\section{Minimum confined volume for a favoured void}

\subsection{Model and scaling}
A melt wets every wall of a rigid cell of volume $V$. Its stress-free volume is $(1-d)V$, where $d$ is the volume deficit fraction, so filling the cell puts it under tension. One spherical, empty void of volume $fV$ inside the melt relaxes the tension. Take the isothermal bulk modulus $K$ and surface energy $g$ as constant, the elastic energy as quadratic in strain, and $d\ll1$. Relative to the void-free state, the free energy is
\begin{equation}
\Delta F=\frac{KV}{2}\left[(d-f)^2-d^2\right]+g(36\pi)^{1/3}(fV)^{2/3}.
\end{equation}
The only length formed from $K$ and $g$ is $g/K$, so the threshold volume must be $(g/K)^3$ times a function of $d$. With $x=f/d$, all four parameters merge into one number $b$:
\begin{equation}
\phi=\frac{\Delta F}{KVd^2}=-x+\frac{x^2}{2}+\frac{3b}{2}x^{2/3},\qquad
b^3=\frac{32\pi g^3}{3K^3Vd^4}.
\end{equation}

\subsection{Crossovers}
A void lowers the energy if $\phi<0$ for some $x$, that is, if $b<\tfrac23x^{1/3}(1-x/2)$. The right side is largest at $x=1/2$, where it equals $2^{-4/3}$. Hence $b^3<1/16$, or
\begin{equation}
V>V_*=\frac{512\pi}{3}\frac{g^3}{K^3d^4},\qquad f_*=\frac d2 .
\end{equation}
Define $\omega=V/V_*=1/(16b^3)$. The slope is
\begin{equation}
\phi'(x)=x^{-1/3}\left[b-x^{1/3}(1-x)\right].
\end{equation}
Since $x^{1/3}(1-x)$ peaks at $x=1/4$, a void is a local minimum only for $\omega>16/27$. It is metastable for $16/27<\omega<1$ and favoured for $\omega>1$.

$x=f/d$ runs from 0 to 1 in the plot of $\phi$, with $\omega$ held fixed along each curve. At $\omega=16/27$ the curve only levels off at $x=1/4$, and at $\omega=4/5$ it has a shallow minimum above the void-free level. The minimum touches that level at $x=1/2$ for $\omega=1$ and lies below it for $\omega=2$, still behind a barrier.

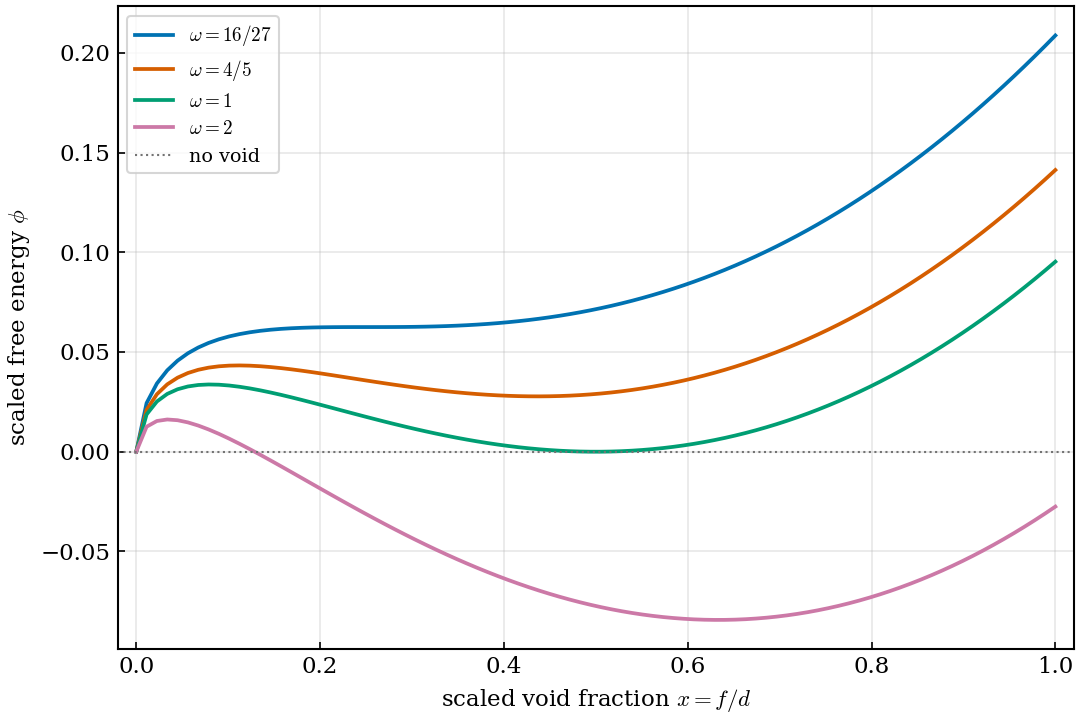

\subsection{Small and large regimes}
\textbf{Small $\omega$.} Surface energy dominates. At fixed $x$,
\begin{equation}
\phi=\frac{3b}{2}x^{2/3}\left[1-\frac23(16\omega)^{1/3}x^{1/3}\left(1-\frac x2\right)\right],
\end{equation}
so elastic relief is a correction of order $\omega^{1/3}$.

\textbf{Large $\omega$.} Solving $\phi'=0$ near $x=1$ gives the equilibrium void:
\begin{equation}
\frac fd=1-b-\frac{b^2}{3}+O(b^3),\qquad
\phi_{\min}=-\frac12+\frac{3b}{2}+O(b^2).
\end{equation}
The other root, near $x=b^3$, is the barrier:
\begin{equation}
\Delta F_{\mathrm b}=\frac{16\pi g^3}{3K^2d^2}\left[1+\frac1{16\omega}+O(\omega^{-2})\right].
\end{equation}
Its leading term does not depend on $V$.

\textbf{Finite $d$.} Measuring strain from the stress-free volume replaces $K$ by $K/(1-d)$. This multiplies $V_*$ by $(1-d)^3=1-3d+O(d^2)$.

\subsection{Numbers for a model GeTe melt}
The deficit is $d=$ 0.05. Assumed parameters are $K=$ 20\,GPa, $g=$ 0.2\,J/m$^2$ and a cubic cell of edge 20\,nm. The results belong to this model.

At leading order in $d$, $V_*$ is 85.8\,nm$^3$, a cube of edge 4.41\,nm. The threshold void has radius $4g/(Kd)=$ 0.800\,nm. The finite-$d$ factor changes $V_*$ to 73.6\,nm$^3$.

The assumed cell has $\omega=$ 93.3, so a void is favoured. At leading order in $d$, it fills the fraction 0.0455 of the cell, with radius 4.43\,nm, behind a barrier of 0.837\,eV.

Varying one parameter of this cell at a time gives these crossovers:

\begin{tabular}{llll}
Parameter & Void favoured & Crossover & Scaling of $b$\\
\hline
$V$ & above & 85.8\,nm$^3$ & $V^{-1/3}$\\
$K$ & above & 4.41\,GPa & $K^{-1}$\\
$g$ & below & 0.907\,J/m$^2$ & $g$\\
$d$ & above & 0.0161 & $d^{-4/3}$
\end{tabular}